\appendix
\section{Hydrogen-driven build-up of interface traps with repassivation}
\label{app:hydrogen}

\subsection{Premises and notation}

Consider a planar interface between silicon and its oxide, at which atomic hydrogen arrives from the oxide side. We derive the areal density $N_{\mathrm{it}}$ of interface traps as a function of the amount of hydrogen that has arrived. We then relate that amount to the radiation dose absorbed in a nitride layer above the base oxide of a bipolar transistor. The interface is described by five premises.

\begin{enumerate}
\item[P1.] The interface carries a fixed number $N_0$ of equivalent silicon bonds per unit area. Each is either passivated by hydrogen and electrically inactive, or dangling, in which case it counts as one trap.

\item[P2.] A bond changes its state through the two reactions
\begin{align}
\mathrm{Si{-}H}+\mathrm{H} &\longrightarrow \mathrm{Si}^{\bullet}+\mathrm{H_2}, \label{eq:depass}\\
\mathrm{Si}^{\bullet}+\mathrm{H} &\longrightarrow \mathrm{Si{-}H}, \label{eq:repass}
\end{align}
and through no others. The model thus contains no thermal dissociation of the passivated bond, and the molecules formed in reaction~\eqref{eq:depass} take no further part.

\item[P3.] An atom reacts with a bond when it lands within the capture area of that bond. This area is the cross-section $\sigma_1$ for a passivated bond and $\sigma_2$ for a dangling one. Both are positive constants, independent of time, flux, trap charge and the state of other bonds. The capture areas of each bond lie within a patch of its own, and different patches do not overlap, which requires
\begin{equation}
\sigma_1N_0\le 1,\qquad \sigma_2N_0\le 1. \label{eq:patch}
\end{equation}

\item[P4.] Atoms arrive as a Poisson process, uniform over the interface, with a mean flux $\Phi(t)\ge0$ that does not depend on the state of the bonds. Each atom meets the interface once: it either reacts at once or is removed without returning.

\item[P5.] At $t=0$ every bond is passivated.
\end{enumerate}

The hydrogen fluence is the mean number of atoms that have arrived per unit area,
\begin{equation}
H(t)=\int_0^t\Phi(t')\,\mathrm{d}t'. \label{eq:fluence}
\end{equation}
It counts all atoms reaching the interface, whether or not they react. Italic $H$ denotes this fluence and roman H the atom. The density $N_{\mathrm{it}}$ is an ensemble mean, counted per unit area and not per unit energy.

\subsection{Rate equation}

Let $w(t)$ be the probability that a given bond is dangling. By P3 and P4, a passivated bond is hit during a short interval $\mathrm{d}t$ with probability $\sigma_1\Phi\,\mathrm{d}t$, and a dangling bond with probability $\sigma_2\Phi\,\mathrm{d}t$. The probability of two or more arrivals in one patch is of order $\mathrm{d}t^2$. Poisson arrivals in this interval are independent of earlier ones, so these probabilities multiply those of the initial states.

The bond is dangling at $t+\mathrm{d}t$ if it was dangling at $t$ and escaped reaction~\eqref{eq:repass}, or if it was passivated and underwent reaction~\eqref{eq:depass}. The two cases exclude each other, so
\begin{equation}
w(t+\mathrm{d}t)=w\,(1-\sigma_2\Phi\,\mathrm{d}t)+(1-w)\,\sigma_1\Phi\,\mathrm{d}t+O(\mathrm{d}t^2).
\end{equation}
We subtract $w$, divide by $\mathrm{d}t$ and let $\mathrm{d}t\to0$. All bonds are equivalent by P1, hence $N_{\mathrm{it}}=N_0w$ and
\begin{equation}
\frac{\mathrm{d}N_{\mathrm{it}}}{\mathrm{d}t}=\Phi(t)\left[\sigma_1\,(N_0-N_{\mathrm{it}})-\sigma_2N_{\mathrm{it}}\right]. \label{eq:rate}
\end{equation}
The first term creates traps from the bonds that are still passivated, and the second removes existing traps. With the abbreviations
\begin{equation}
\sigma=\sigma_1+\sigma_2,\qquad N_\infty=N_0\,\frac{\sigma_1}{\sigma_1+\sigma_2}, \label{eq:abbrev}
\end{equation}
the bracket equals $\sigma_1N_0-\sigma N_{\mathrm{it}}=\sigma(N_\infty-N_{\mathrm{it}})$, and the rate equation becomes
\begin{equation}
\frac{\mathrm{d}N_{\mathrm{it}}}{\mathrm{d}t}+\sigma\Phi N_{\mathrm{it}}=\sigma\Phi N_\infty. \label{eq:linear}
\end{equation}

\subsection{Solution for an arbitrary flux history}

Equation~\eqref{eq:linear} is linear and of first order. Since $\mathrm{d}H/\mathrm{d}t=\Phi$, an integrating factor is $e^{\sigma H(t)}$. Multiplication by it turns both sides into total derivatives:
\begin{equation}
\frac{\mathrm{d}}{\mathrm{d}t}\left(N_{\mathrm{it}}\,e^{\sigma H}\right)=N_\infty\,\frac{\mathrm{d}}{\mathrm{d}t}\,e^{\sigma H}.
\end{equation}
This step involves no division by $\Phi$, so the flux may vanish over any interval. Integration from $t=0$, where $H=0$ and the trap density has a value $N_{\mathrm{s}}$ between $0$ and $N_0$, gives $N_{\mathrm{it}}e^{\sigma H}-N_{\mathrm{s}}=N_\infty(e^{\sigma H}-1)$, or
\begin{equation}
N_{\mathrm{it}}=N_\infty+(N_{\mathrm{s}}-N_\infty)\,e^{-\sigma H}. \label{eq:general}
\end{equation}
Premise P5 sets $N_{\mathrm{s}}=0$. Restoring the cross-sections from Eq.~\eqref{eq:abbrev}, we obtain the build-up law under P1--P5:
\begin{equation}
\boxed{N_{\mathrm{it}}(H)=N_0\,\frac{\sigma_1}{\sigma_1+\sigma_2}\left\{1-\exp\left[-(\sigma_1+\sigma_2)H\right]\right\}.} \label{eq:main}
\end{equation}

The flux enters Eq.~\eqref{eq:general} through its time integral alone. Two exposures of equal fluence therefore leave the same trap density, whatever their durations and interruptions. Each exposure multiplies the distance $N_{\mathrm{it}}-N_\infty$ by its own factor $e^{-\sigma H}$, so successive exposures combine by addition of their fluences. The same equation fixes the direction of the change: hydrogen raises the trap density of an interface with $N_{\mathrm{s}}<N_\infty$ and lowers that of an interface with $N_{\mathrm{s}}>N_\infty$.

\subsection{Linear onset and saturation}

Write $u=\sigma H$ for the reduced fluence. Expanding the exponential in Eq.~\eqref{eq:main} and using $\sigma N_\infty=\sigma_1N_0$ gives
\begin{equation}
N_{\mathrm{it}}=\sigma_1N_0H\left[1-\frac{u}{2}+\frac{u^2}{6}-\cdots\right]. \label{eq:series}
\end{equation}
The build-up is linear at first, with slope $\sigma_1N_0$. This slope does not contain $\sigma_2$, because the repassivation term in Eq.~\eqref{eq:rate} vanishes at $N_{\mathrm{it}}=0$. For $u\ge0$, Taylor's theorem gives $1-u\le e^{-u}\le1-u+u^2/2$, and the departure from the linear law is bounded by
\begin{equation}
0\le1-\frac{N_{\mathrm{it}}}{\sigma_1N_0H}\le\frac{\sigma H}{2}. \label{eq:bound}
\end{equation}

Differentiation of Eq.~\eqref{eq:main} yields
\begin{equation}
\frac{\mathrm{d}N_{\mathrm{it}}}{\mathrm{d}H}=\sigma_1N_0\,e^{-\sigma H}. \label{eq:slope}
\end{equation}
The slope is positive and decreasing, so the curve rises monotonically and is concave. Its limit is
\begin{equation}
\lim_{H\to\infty}N_{\mathrm{it}}=N_\infty=\frac{N_0}{1+\sigma_2/\sigma_1}<N_0. \label{eq:sat}
\end{equation}
The ratio of the cross-sections sets the saturated fraction of dangling bonds. Their sum sets the fluence scale, half of the saturation density being reached at $H_{1/2}=(\ln2)/\sigma$.

In the limit $\sigma_2\to0$ there is no repassivation, and Eq.~\eqref{eq:main} reduces to
\begin{equation}
N_{\mathrm{it}}^{(0)}=N_0\left(1-e^{-\sigma_1H}\right), \label{eq:norepass}
\end{equation}
which tends to the total bond density. At any $H>0$ the slope~\eqref{eq:slope} decreases with increasing $\sigma_2$, and so does its integral from zero. Repassivation therefore lowers the trap density at every positive fluence, while it shortens the fluence $H_{1/2}$.

The local exponent of the curve on doubly logarithmic axes follows from Eqs.~\eqref{eq:main} and~\eqref{eq:slope}:
\begin{equation}
\nu=\frac{\mathrm{d}\ln N_{\mathrm{it}}}{\mathrm{d}\ln H}=\frac{u}{e^u-1}. \label{eq:exponent}
\end{equation}
Its reciprocal, $1+u/2+u^2/6+\cdots$, is a series with positive coefficients. Hence $\nu$ falls monotonically from $1$ to $0$, and a power law fitted to the tangent at one fluence overestimates the trap density at all higher fluences.

\subsection{Counting of hits and fluctuations}

Equation~\eqref{eq:main} also follows from counting individual atoms. Take an interface of area $A$ containing $M=N_0A$ bonds, and let $w_m$ be the probability that a given bond is dangling after $m$ atoms have landed in this area. The next atom hits the bond with probability $\sigma_1/A$ if it is passivated and $\sigma_2/A$ if it is dangling, so
\begin{equation}
w_{m+1}=w_m+\frac{\sigma_1}{A}(1-w_m)-\frac{\sigma_2}{A}\,w_m.
\end{equation}
The fixed point is $\sigma_1/\sigma$, and each step multiplies the distance from it by $1-\sigma/A$. With $w_0=0$,
\begin{equation}
w_m=\frac{\sigma_1}{\sigma}\left[1-\left(1-\frac{\sigma}{A}\right)^{m}\right].
\end{equation}
By P4 the number $m$ has a Poisson distribution with mean $HA$. The exponential series then gives
\begin{equation}
\sum_{m=0}^{\infty}e^{-HA}\frac{(HA)^m}{m!}\left(1-\frac{\sigma}{A}\right)^{m}=e^{-HA}\,e^{HA-\sigma H}=e^{-\sigma H}.
\end{equation}
The average of $w_m$ is thus $w=(\sigma_1/\sigma)(1-e^{-\sigma H})$, in agreement with Eq.~\eqref{eq:main}.

Poisson arrivals in disjoint patches are independent, so the bonds evolve independently of one another. The number $K$ of traps in the area $A$ is therefore binomial, with mean $Mw$ and variance $Mw(1-w)$. Its relative standard deviation is
\begin{equation}
\frac{\sqrt{\operatorname{Var}K}}{\langle K\rangle}=\sqrt{\frac{1-w}{Mw}}\;\longrightarrow\;\sqrt{\frac{\sigma_2}{\sigma_1N_0A}}\qquad(H\to\infty). \label{eq:scatter}
\end{equation}

\subsection{Hydrogen balance}

Let $G_1$ and $G_2$ be the mean numbers of reactions~\eqref{eq:depass} and~\eqref{eq:repass} per unit area up to fluence $H$. They are the integrals of the two terms in Eq.~\eqref{eq:rate}:
\begin{equation}
G_1=\sigma_1\int_0^H(N_0-N_{\mathrm{it}})\,\mathrm{d}H',\qquad G_2=\sigma_2\int_0^HN_{\mathrm{it}}\,\mathrm{d}H'.
\end{equation}
Integration of Eq.~\eqref{eq:main} gives $\int_0^HN_{\mathrm{it}}\,\mathrm{d}H'=N_\infty H-N_{\mathrm{it}}/\sigma$. Together with the identity $\sigma_1(N_0-N_\infty)=\sigma_2N_\infty$, this yields
\begin{equation}
G_1=\sigma_2N_\infty H+\frac{\sigma_1}{\sigma}N_{\mathrm{it}},\qquad
G_2=\sigma_2N_\infty H-\frac{\sigma_2}{\sigma}N_{\mathrm{it}}. \label{eq:events}
\end{equation}
Their difference is $N_{\mathrm{it}}$. The $G_1$ molecules formed contain $2G_1=(G_1+G_2)+N_{\mathrm{it}}$ atoms, which is the number taken from the incoming flux plus the net number taken from the bonds. Hydrogen is thus conserved.

Both $G_1$ and $G_2$ keep growing after the trap density has levelled off. Saturation is a steady state in which bonds are broken and restored at equal rates, each cycle converting two atoms into one molecule. The probability that an arriving atom reacts in this state is
\begin{equation}
P_\infty=\lim_{H\to\infty}\frac{\mathrm{d}(G_1+G_2)}{\mathrm{d}H}=\frac{2\sigma_1\sigma_2}{\sigma_1+\sigma_2}\,N_0. \label{eq:prob}
\end{equation}
It is the harmonic mean of $\sigma_1N_0$ and $\sigma_2N_0$, and by Eq.~\eqref{eq:patch} it does not exceed $1$.

\subsection{Extraction of parameters and projection}

The curve~\eqref{eq:main} is fixed by the two quantities $\sigma$ and $N_\infty$, and readings at fluences $H$ and $2H$ determine both. Since $1-e^{-2u}=(1-e^{-u})(1+e^{-u})$, the ratio $r=N_{\mathrm{it}}(2H)/N_{\mathrm{it}}(H)$ equals $1+e^{-\sigma H}$. It follows that
\begin{equation}
\sigma=-\frac{\ln(r-1)}{H},\qquad N_\infty=\frac{N_{\mathrm{it}}(H)}{2-r}. \label{eq:extract}
\end{equation}
The three microscopic parameters are not determined by the curve. Any other bond density $N_0'>N_\infty$ compatible with Eq.~\eqref{eq:patch}, combined with $\sigma_1'=\sigma N_\infty/N_0'$ and $\sigma_2'=\sigma-\sigma_1'$, gives the same $\sigma$ and $N_\infty$. The plateau therefore supplies a lower bound on $N_0$, and separating the cross-sections requires a further datum.

Let failure be defined by a critical trap density $N_{\mathrm{c}}$. Solving Eq.~\eqref{eq:main} for the fluence gives
\begin{equation}
H_{\mathrm{c}}=-\frac{1}{\sigma}\ln\left(1-\frac{N_{\mathrm{c}}}{N_\infty}\right),\qquad N_{\mathrm{c}}<N_\infty. \label{eq:Hc}
\end{equation}
Because $-\ln(1-y)>y$ for $0<y<1$, this exceeds the linear projection $N_{\mathrm{c}}/(\sigma_1N_0)$. For $N_{\mathrm{c}}\ge N_\infty$ the mean trap density does not reach the criterion at any finite fluence.

\subsection{Base oxide below a hydrogen-rich nitride}

Let the oxide occupy $0<x<L$, with a $\mathrm{Si_3N_4}$ layer of thickness $d$ at $x<0$ and the silicon base at $x>L$. Three further premises define the model stack.

\begin{enumerate}
\item[P6.] The nitride is the sole source of hydrogen and initially holds a concentration $n_{\mathrm{H}}$ of bound atoms. An increment $\mathrm{d}D$ of absorbed dose releases the fraction $\kappa\,\mathrm{d}D$ of the atoms still bound. A fixed fraction $f$ of the released atoms enters the oxide.

\item[P7.] In the oxide, initially free of mobile hydrogen, the atoms diffuse with a constant coefficient $D_{\mathrm{H}}$ and are lost at a constant first-order rate $k>0$. The silicon interface absorbs them, in keeping with P4. The injection lasts a finite time, and the traps are counted after the mobile hydrogen has left the oxide.

\item[P8.] Each trap is a Shockley--Read--Hall centre with one level and the same capture cross-section $\sigma_{\mathrm{r}}$ for electrons and holes. The carriers are non-degenerate and have a common thermal velocity $v$. Base currents are compared in the steady state at fixed surface carrier concentrations.
\end{enumerate}

By P6 the bound hydrogen per unit area obeys $\mathrm{d}Q/\mathrm{d}D=-\kappa Q$ with $Q(0)=n_{\mathrm{H}}d$, so $Q=n_{\mathrm{H}}d\,e^{-\kappa D}$. The fluence injected into the oxide is $f$ times the amount released:
\begin{equation}
H_{\mathrm{in}}=f\,n_{\mathrm{H}}d\left(1-e^{-\kappa D}\right). \label{eq:Hin}
\end{equation}
By P7 the mean concentration $c(x,t)$ of mobile atoms satisfies
\begin{equation}
\frac{\partial c}{\partial t}=D_{\mathrm{H}}\frac{\partial^2c}{\partial x^2}-kc,\qquad
-D_{\mathrm{H}}\frac{\partial c}{\partial x}\bigg|_{x=0}=J(t),\qquad c(L,t)=0, \label{eq:diffusion}
\end{equation}
where the injected flux $J(t)$ has the time integral $H_{\mathrm{in}}$. The flux $-D_{\mathrm{H}}\,\partial c/\partial x$ at $x=L$ is taken as the mean flux $\Phi$ of P4.

Once the injection has ended, $c$ is a sum of modes $\cos(q_jx)$ with $q_j=(2j+1)\pi/(2L)$ and $j=0,1,2,\dots$. Each decays at the positive rate $k+D_{\mathrm{H}}q_j^2$, so $c$ vanishes at late times as well as at $t=0$. The time integral of $\partial c/\partial t$ is therefore zero. Integrating Eq.~\eqref{eq:diffusion} over all time, we find for $C(x)=\int_0^\infty c\,\mathrm{d}t$
\begin{equation}
C''=\frac{C}{\lambda^2},\qquad -D_{\mathrm{H}}C'(0)=H_{\mathrm{in}},\qquad C(L)=0,
\end{equation}
with the diffusion length $\lambda=\sqrt{D_{\mathrm{H}}/k}$. The condition at $x=L$ selects a multiple of $\sinh[(L-x)/\lambda]$, and the condition at $x=0$ fixes the amplitude:
\begin{equation}
C(x)=\frac{H_{\mathrm{in}}\lambda}{D_{\mathrm{H}}}\,\frac{\sinh[(L-x)/\lambda]}{\cosh(L/\lambda)}.
\end{equation}
The fluence delivered to the interface is $H=-D_{\mathrm{H}}C'(L)=\eta H_{\mathrm{in}}$, with the transmission $\eta=1/\cosh(L/\lambda)$. With Eq.~\eqref{eq:Hin},
\begin{equation}
H(D)=H_{\max}\left(1-e^{-\kappa D}\right),\qquad H_{\max}=\frac{f\,n_{\mathrm{H}}d}{\cosh(L/\lambda)}. \label{eq:HD}
\end{equation}
Insertion into Eq.~\eqref{eq:main} gives the dose response under P1--P7:
\begin{equation}
N_{\mathrm{it}}(D)=N_\infty\left\{1-\exp\left[-\sigma H_{\max}\left(1-e^{-\kappa D}\right)\right]\right\}. \label{eq:dose}
\end{equation}

The time course of $J$ has dropped out, so the final trap density of this model is independent of dose rate. At large dose it tends to $N_\infty(1-e^{-\sigma H_{\max}})$. For $\sigma H_{\max}\gg1$ this ceiling approaches $N_\infty$, which by Eq.~\eqref{eq:sat} is set by $N_0$ and the ratio $\sigma_2/\sigma_1$. For $\sigma H_{\max}\ll1$ it approaches $\sigma_1N_0H_{\max}$ and is set by the hydrogen supply.

For $\kappa D\ll1$ the fluence is proportional to the dose, and
\begin{equation}
N_{\mathrm{it}}\simeq N_\infty\left(1-e^{-D/D_0}\right),\qquad D_0=\frac{1}{\sigma\kappa H_{\max}}. \label{eq:D0}
\end{equation}
The inequality that led to Eq.~\eqref{eq:bound} shows that $H=\theta\,\kappa DH_{\max}$ with $1-\kappa D/2\le\theta\le1$. A concave function that vanishes at the origin obeys $N_{\mathrm{it}}(\theta H)\ge\theta N_{\mathrm{it}}(H)$. Equation~\eqref{eq:dose} therefore lies below Eq.~\eqref{eq:D0} by a fraction of at most $\kappa D/2$. Inversion of Eq.~\eqref{eq:HD} gives the dose at which the failure criterion is met,
\begin{equation}
D_{\mathrm{c}}=-\frac{1}{\kappa}\ln\left(1-\frac{H_{\mathrm{c}}}{H_{\max}}\right),\qquad H_{\mathrm{c}}<H_{\max}. \label{eq:Dc}
\end{equation}

Under P8 the Shockley--Read--Hall recombination rate per unit area of the base surface is
\begin{equation}
U=S\,\frac{n_{\mathrm{s}}p_{\mathrm{s}}-n_{\mathrm{i}}^2}{n_{\mathrm{s}}+p_{\mathrm{s}}+n_1+p_1},\qquad S=\sigma_{\mathrm{r}}vN_{\mathrm{it}}. \label{eq:srh}
\end{equation}
Here $n_{\mathrm{s}}$ and $p_{\mathrm{s}}$ are the surface concentrations of electrons and holes, $n_{\mathrm{i}}$ is the intrinsic concentration, and $n_1$ and $p_1$ are the concentrations for a Fermi level at the trap level. The surface part of the base current is the elementary charge times the area integral of $U$. At fixed carrier concentrations it is proportional to the recombination velocity $S$, and so follows the dose dependence of Eq.~\eqref{eq:dose}.

\subsection{Numerical illustration}

All material parameters in this illustration are assumed values of a model stack, and the results are those of the model. For the interface we assume $N_0=2 \times 10^{12}\,\mathrm{cm^{-2}}$, $\sigma_1=2 \times 10^{-15}\,\mathrm{cm^2}$ and $\sigma_2=6 \times 10^{-15}\,\mathrm{cm^2}$. The products $\sigma_1N_0=0.0040$ and $\sigma_2N_0=0.012$ satisfy Eq.~\eqref{eq:patch}. For the nitride we assume $d=500\,\mathrm{nm}$, $n_{\mathrm{H}}=10^{22}\,\mathrm{cm^{-3}}$, $\kappa=10^{-7}\,\mathrm{Gy^{-1}}$ and $f=0.5$, where $1\,\mathrm{Gy}=1\,\mathrm{J/kg}$. For the base oxide we assume $L=300\,\mathrm{nm}$ and $\lambda=200\,\mathrm{nm}$, and for recombination $\sigma_{\mathrm{r}}=10^{-16}\,\mathrm{cm^2}$ and $v=10^{7}\,\mathrm{cm/s}$.

Equation~\eqref{eq:sat} gives $N_\infty=5.00 \times 10^{11}\,\mathrm{cm^{-2}}$, or $25\,\%$ of the bonds. Half of this density is reached at $H_{1/2}=8.66 \times 10^{13}\,\mathrm{cm^{-2}}$. The oxide transmits the fraction $\eta=0.425$ of the injected atoms, so that $H_{\max}=1.06 \times 10^{17}\,\mathrm{cm^{-2}}$ and $\sigma H_{\max}=850$. The trap density therefore levels off at $N_\infty$. The characteristic dose is $D_0=1.18 \times 10^{4}\,\mathrm{Gy}$. Table~\ref{tab:buildup} lists the response computed from Eqs.~\eqref{eq:HD} and~\eqref{eq:dose}.

Inserting the delivered fluence $H(D)$ into the build-up law gave the dose response~\eqref{eq:dose}, which the figure shows for the assumed stack, together with the linear law $\sigma_1N_0H$ and the result~\eqref{eq:norepass} without repassivation at the same fluence. The three curves merge at low dose, because the initial slope does not contain $\sigma_2$. With repassivation the trap density bends over near $D_0$ and saturates at $N_\infty$, or 25\,\% of the bonds, whereas without it the density goes on rising towards $N_0$.

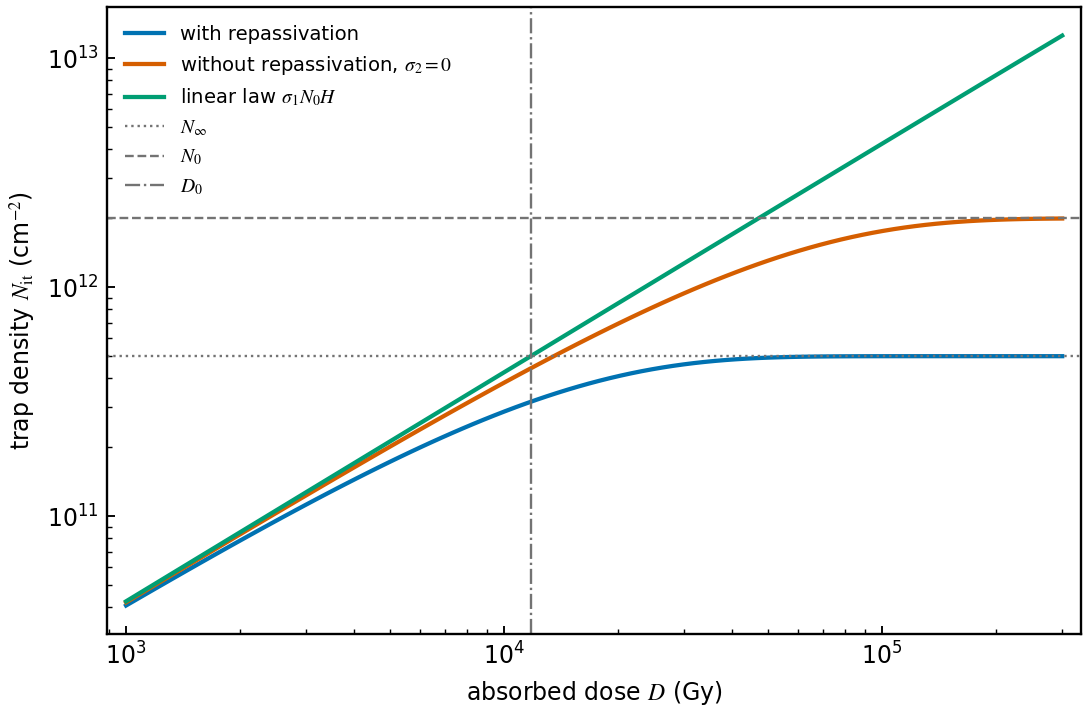

\begin{table}[ht]
\centering
\caption{Response of the model base oxide: fluence $H$, trap density $N_{\mathrm{it}}$, trap density $N_{\mathrm{it}}^{(0)}$ without repassivation, local exponent $\nu$ and recombination velocity $S$.}
\label{tab:buildup}
\begin{tabular}{cccccc}
\hline
$D$ (Gy) & $H$ ($\mathrm{cm^{-2}}$) & $N_{\mathrm{it}}$ ($\mathrm{cm^{-2}}$) & $N_{\mathrm{it}}^{(0)}$ ($\mathrm{cm^{-2}}$) & $\nu$ & $S$ (cm/s)\\
\hline
$10^{3}$ & $1.06 \times 10^{13}$ & $4.08 \times 10^{10}$ & $4.21 \times 10^{10}$ & $0.958$ & $40.8$\\
$10^{4}$ & $1.06 \times 10^{14}$ & $2.86 \times 10^{11}$ & $3.83 \times 10^{11}$ & $0.635$ & $286$\\
$3 \times 10^{4}$ & $3.18 \times 10^{14}$ & $4.61 \times 10^{11}$ & $9.42 \times 10^{11}$ & $0.216$ & $461$\\
$10^{5}$ & $1.06 \times 10^{15}$ & $5.00 \times 10^{11}$ & $1.76 \times 10^{12}$ & $0.002$ & $500$\\
\hline
\end{tabular}
\end{table}

At the lowest dose the trap density lies $4.13\,\%$ below the linear law, within the bound of $4.25\,\%$ from Eq.~\eqref{eq:bound}. At the highest dose it is within $1\,\%$ of $N_\infty$, although the nitride has released just $1.0\,\%$ of its hydrogen. By Eq.~\eqref{eq:events}, each bond has by then been broken $1.65$ times and repassivated $1.40$ times on average. In saturation an arriving atom reacts with probability $P_\infty=0.0060$. For a base surface of area $10^{-8}\,\mathrm{cm^2}$, Eq.~\eqref{eq:scatter} gives a relative standard deviation of $1.2\,\%$ in the saturated trap number.

Finally, take $S=300\,\mathrm{cm/s}$ as the failure criterion, which corresponds to $N_{\mathrm{c}}=3.00 \times 10^{11}\,\mathrm{cm^{-2}}$. Equations~\eqref{eq:Hc} and~\eqref{eq:Dc} give $H_{\mathrm{c}}=1.15 \times 10^{14}\,\mathrm{cm^{-2}}$ and $D_{\mathrm{c}}=1.08 \times 10^{4}\,\mathrm{Gy}$, whereas extrapolation of the initial slope gives the lower dose $D_0N_{\mathrm{c}}/N_\infty=7060\,\mathrm{Gy}$. The recombination velocity of the model stays below $\sigma_{\mathrm{r}}vN_\infty=500\,\mathrm{cm/s}$ at every dose, compared with $2000\,\mathrm{cm/s}$ for an interface on which every bond is dangling.